**Claim:** *Simulated magnetic moments shaken by equally strong random fields are at the same temperature.*

The left edge of panel (b) seems to bear this out. There, three moments that differ only in their Gilbert damping $\alpha$ feel the same white-noise field, and their spectra start from one point. Friction acts only on motion, so at zero frequency damping has no say. Follow the curves to the right and the agreement ends.

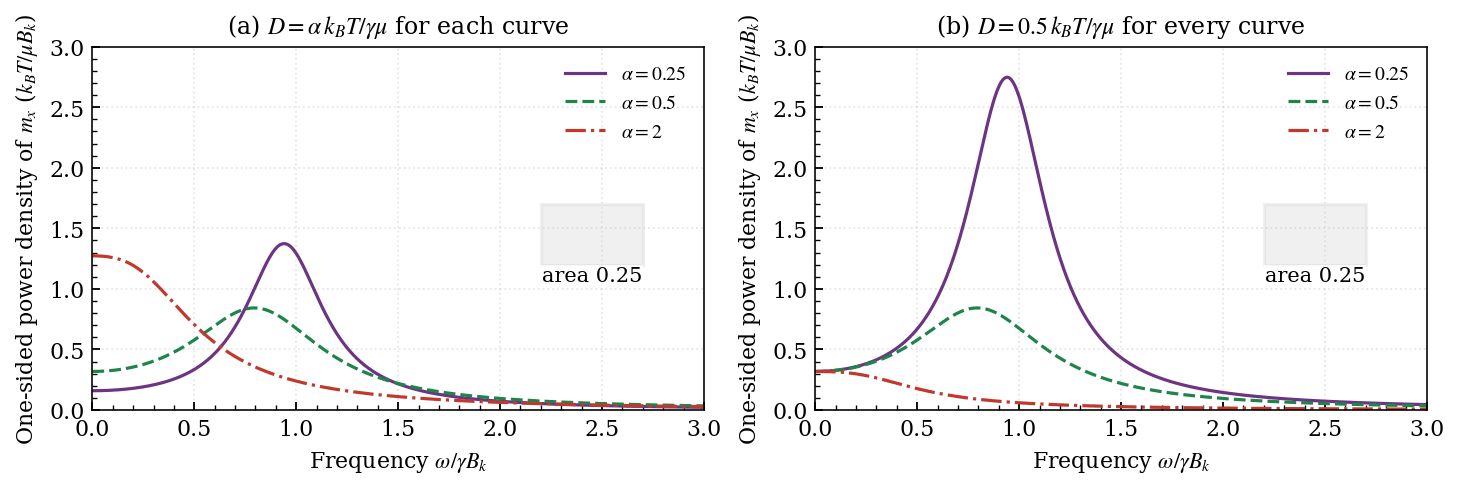

The spectra are for small deflections $m_x$ of a classical moment $\mu$ about its easy axis, with anisotropy field $B_k$ and gyromagnetic ratio $\gamma$. The noise strength is $D$. In panel (a) it is matched to each damping, so that the noise returns the energy friction removes at the intended temperature $T$. All three moments there are truly at $T$, however different their curves look.

That makes panel (a) a thermometer for panel (b). For a given $\alpha$, changing $D$ rescales the whole spectrum, and the sampled temperature scales by the same factor. One height per colour is enough.

Take red at zero frequency: about 1.27 in (a) and 0.32 in (b). The ratio is $0.32/1.27\approx0.25$, so a run meant for 300 K samples about 75 K.

The grey square offers a check. The area under a curve, including the tail beyond the frame, is the variance of $m_x$, which is proportional to temperature. Red covers the equivalent of four squares in (a) and one in (b).

Now compare the purple peaks. What temperature does that moment sample in (b), if 300 K was intended? Your factor should agree with $0.5/\alpha$, the noise supplied divided by the noise required.

The matching rule above panel (a) makes the sampled temperature proportional to $D\gamma\mu/\alpha$. Equally strong fields therefore give equal temperatures only to moments that share the same $\gamma\mu/\alpha$; the three in panel (b) do not.